DIFFERENTIAL REFLECTANCE OF A THIN ABSORBING FILM: SOLUTION KEY

Problem

A plane film of thickness d and relative permittivity ε₂ lies between a transparent ambient (ε₁) and an absorbing substrate (ε₃). Light of vacuum wavelength λ arrives from the ambient at the angle θ to the normal. Let R₀ be the reflectance without the film, R the reflectance with it, and ΔR/R = (R − R₀)/R₀.

(a) Find the reflection amplitude for any d. [5 marks]
(b) Expand it to first order in d. [4 marks]
(c) Obtain ΔR/R for s and p polarisation. [6 marks]
(d) Evaluate both for a model oxide layer on a metal contact under a liquid. [5 marks]

Premises and conventions

1. Fields vary as exp(ikₓx − iωt), so Im ε > 0 means absorption.
2. All media are nonmagnetic, isotropic, homogeneous and local, with sharp plane interfaces. The ambient fills z < 0, the film 0 < z < d, the substrate z > d.
3. ε₁ is real and positive, Im ε₂ > 0, Im ε₃ > 0, and 0 ≤ θ < π/2.
4. The expansion in d is made at fixed λ, θ and permittivities.

Write k₀ = 2π/λ, n₁ = √ε₁ and kₓ = k₀n₁ sin θ. The normal wave number in medium j obeys

qⱼ² = k₀²(εⱼ − ε₁ sin²θ).   (1)

Hence q₁ = k₀n₁ cos θ is real and positive. For q₃ the root with Im q₃ > 0 is taken, so that the wave decays into the substrate.

(a) Reflection amplitude

Both polarisations can be treated together. For s polarisation let u = E_y and g = 1. For p polarisation let u = H_y and gⱼ = εⱼ. Define

v = (1/(ig)) du/dz.

Maxwell's curl equations make v proportional to H_x for s and to E_x for p. Tangential fields are continuous, so u and v are continuous at each interface. Within each medium d²u/dz² = −qⱼ²u.

Let aⱼ = qⱼ/gⱼ. A wave exp(+iqⱼz) has v/u = aⱼ, and a wave exp(−iqⱼz) has v/u = −aⱼ.

In the ambient u = exp(iq₁z) + r exp(−iq₁z). At z = 0 this gives u = 1 + r and v = a₁(1 − r). With Y = v/u at z = 0,

r = (a₁ − Y)/(a₁ + Y).   (2)

In the substrate there is only the outgoing wave, so v(d) = a₃u(d). The film solution with these values at z = d is

u(z) = u(d) {cos[q₂(z − d)] + i(a₃/a₂) sin[q₂(z − d)]}.

Differentiation gives

v(z) = u(d) {a₃ cos[q₂(z − d)] + ia₂ sin[q₂(z − d)]}.

Setting z = 0 and dividing v by u, with β = q₂d,

Y = (a₃ − ia₂ tan β)/(1 − i(a₃/a₂) tan β).   (3)

Equations (2) and (3) hold for any d under the premises. The division by a₂ is allowed, because Im ε₂ > 0 gives Im q₂² > 0 and hence q₂ ≠ 0.

(b) First order in d

For small β, tan β = β + O(β³). Equation (3) becomes

Y = (a₃ − ia₂β)(1 + ia₃β/a₂) + O(d²)
  = a₃ + iβ(a₃² − a₂²)/a₂ + O(d²).

Since β/a₂ = g₂d, the change of Y caused by the film is

δY = ig₂d(a₃² − a₂²).   (4)

Without the film Y = a₃ and r₀ = (a₁ − a₃)/(a₁ + a₃). From (2), dr/dY = −2a₁/(a₁ + Y)². Dividing by r₀ at Y = a₃,

δr/r₀ = −2a₁δY/(a₁² − a₃²) = 2ig₂d a₁(a₂² − a₃²)/(a₁² − a₃²).   (5)

The reflectance is R = |r|², because the incident and reflected waves travel in the same transparent medium at the same angle to the normal. Therefore

ΔR/R = |1 + δr/r₀|² − 1 = 2 Re(δr/r₀) + O(d²).   (6)

The denominator in (5) must not vanish. This is shown for each polarisation in part (c).

(c) The two polarisations

s polarisation. Here g₂ = 1 and aⱼ = qⱼ. By (1), differences of squares are k₀² times differences of permittivities:

δr/r₀ = 2id q₁(ε₂ − ε₃)/(ε₁ − ε₃).

The denominator is nonzero because ε₁ is real and ε₃ is not. For any complex Z, Re(iZ) = −Im Z. Absorbing the minus sign into the denominator, (6) gives

ΔR/R = 4d q₁ Im[(ε₂ − ε₃)/(ε₃ − ε₁)].

Moreover (ε₂ − ε₃)/(ε₃ − ε₁) = (ε₂ − ε₁)/(ε₃ − ε₁) − 1, and the real number −1 does not affect the imaginary part. With q₁ = 2πn₁ cos θ/λ,

(ΔR/R)ₛ = (8πd n₁ cos θ/λ) Im[(ε₂ − ε₁)/(ε₃ − ε₁)].   (7)

p polarisation. Here g₂ = ε₂ and aⱼ = qⱼ/εⱼ, so

aⱼ² = k₀²(1/εⱼ − ε₁ sin²θ/εⱼ²).

Factorising the difference of squares in 1/εⱼ,

a₂² − a₃² = k₀² [(ε₃ − ε₂)/(ε₂ε₃)] [1 − ε₁(ε₂ + ε₃) sin²θ/(ε₂ε₃)],

a₁² − a₃² = k₀² [(ε₃ − ε₁)/(ε₁ε₃)] [1 − (ε₁ + ε₃) sin²θ/ε₃].

The last bracket equals cos²θ − (ε₁/ε₃) sin²θ. It is 1 at θ = 0. For θ > 0 its imaginary part is positive, because Im(1/ε₃) < 0. It therefore never vanishes under the premises.

In (5), g₂a₁ = q₁ε₂/ε₁. This factor cancels the remaining ε₁ and ε₂ of the two prefactors, leaving

δr/r₀ = 2id q₁ F (ε₂ − ε₃)/(ε₁ − ε₃),

F = [1 − ε₁(ε₂ + ε₃) sin²θ/(ε₂ε₃)] / [1 − (ε₁ + ε₃) sin²θ/ε₃].   (8)

Taking the real part as before,

(ΔR/R)ₚ = (8πd n₁ cos θ/λ) Im[F(ε₂ − ε₃)/(ε₃ − ε₁)].   (9)

The numerator here must remain ε₂ − ε₃. Replacing it by ε₂ − ε₁ would add F inside the bracket, and F is in general complex.

Checks. At θ = 0, F = 1 and (9) coincides with (7). In the formal limit ε₂ → ε₁ the film becomes part of the ambient: F → 1, and both results go to zero. For ε₂ = ε₃ the film becomes part of the substrate, and both results are again zero.

(d) Numerical illustration

The model has the layer sequence of an oxidised platinum contact under water. Its film thickness and all its permittivities are assumed parameters, so the results belong to the model.

Given: λ = 600 nm, θ = 60°.
Assumed: d = 0.4 nm, ε₁ = 1.78, ε₂ = 5 + 2i, ε₃ = −10 + 16i.

Common prefactor:

C = 8πd n₁ cos θ/λ = 0.0112.

s polarisation:

Im[(ε₂ − ε₁)/(ε₃ − ε₁)] = −0.190,

(ΔR/R)ₛ = −0.213 %.

p polarisation: let A = (ε₂ − ε₃)/(ε₃ − ε₁). Then

Re A = −1.02, Im A = −0.190,
Re F = 2.80, Im F = −0.0547.

The required imaginary part is

Im(FA) = Re F Im A + Im F Re A = −0.476,

(ΔR/R)ₚ = −0.532 %.

As a check, equations (2) and (3) without expansion give −0.216 % for s and −0.534 % for p.

In this model the film lowers the reflectance in both polarisations. The first-order relative change for p is 2.50 times that for s.

Equations (7) and (9) of part (c) are plotted against θ, with λ = 600 nm, d = 0.4 nm and the permittivities held at the values of part (d). The two polarisations agree at normal incidence and separate as θ grows. The s change stays negative and shrinks towards grazing incidence, whereas the p change crosses zero beyond 60°, so that at larger angles the same film raises the p reflectance.

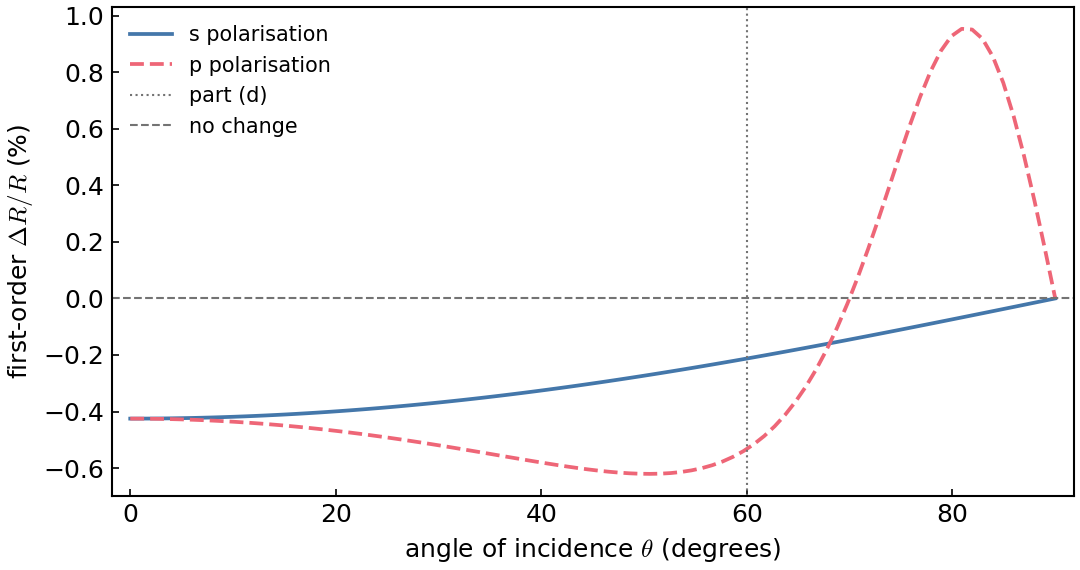

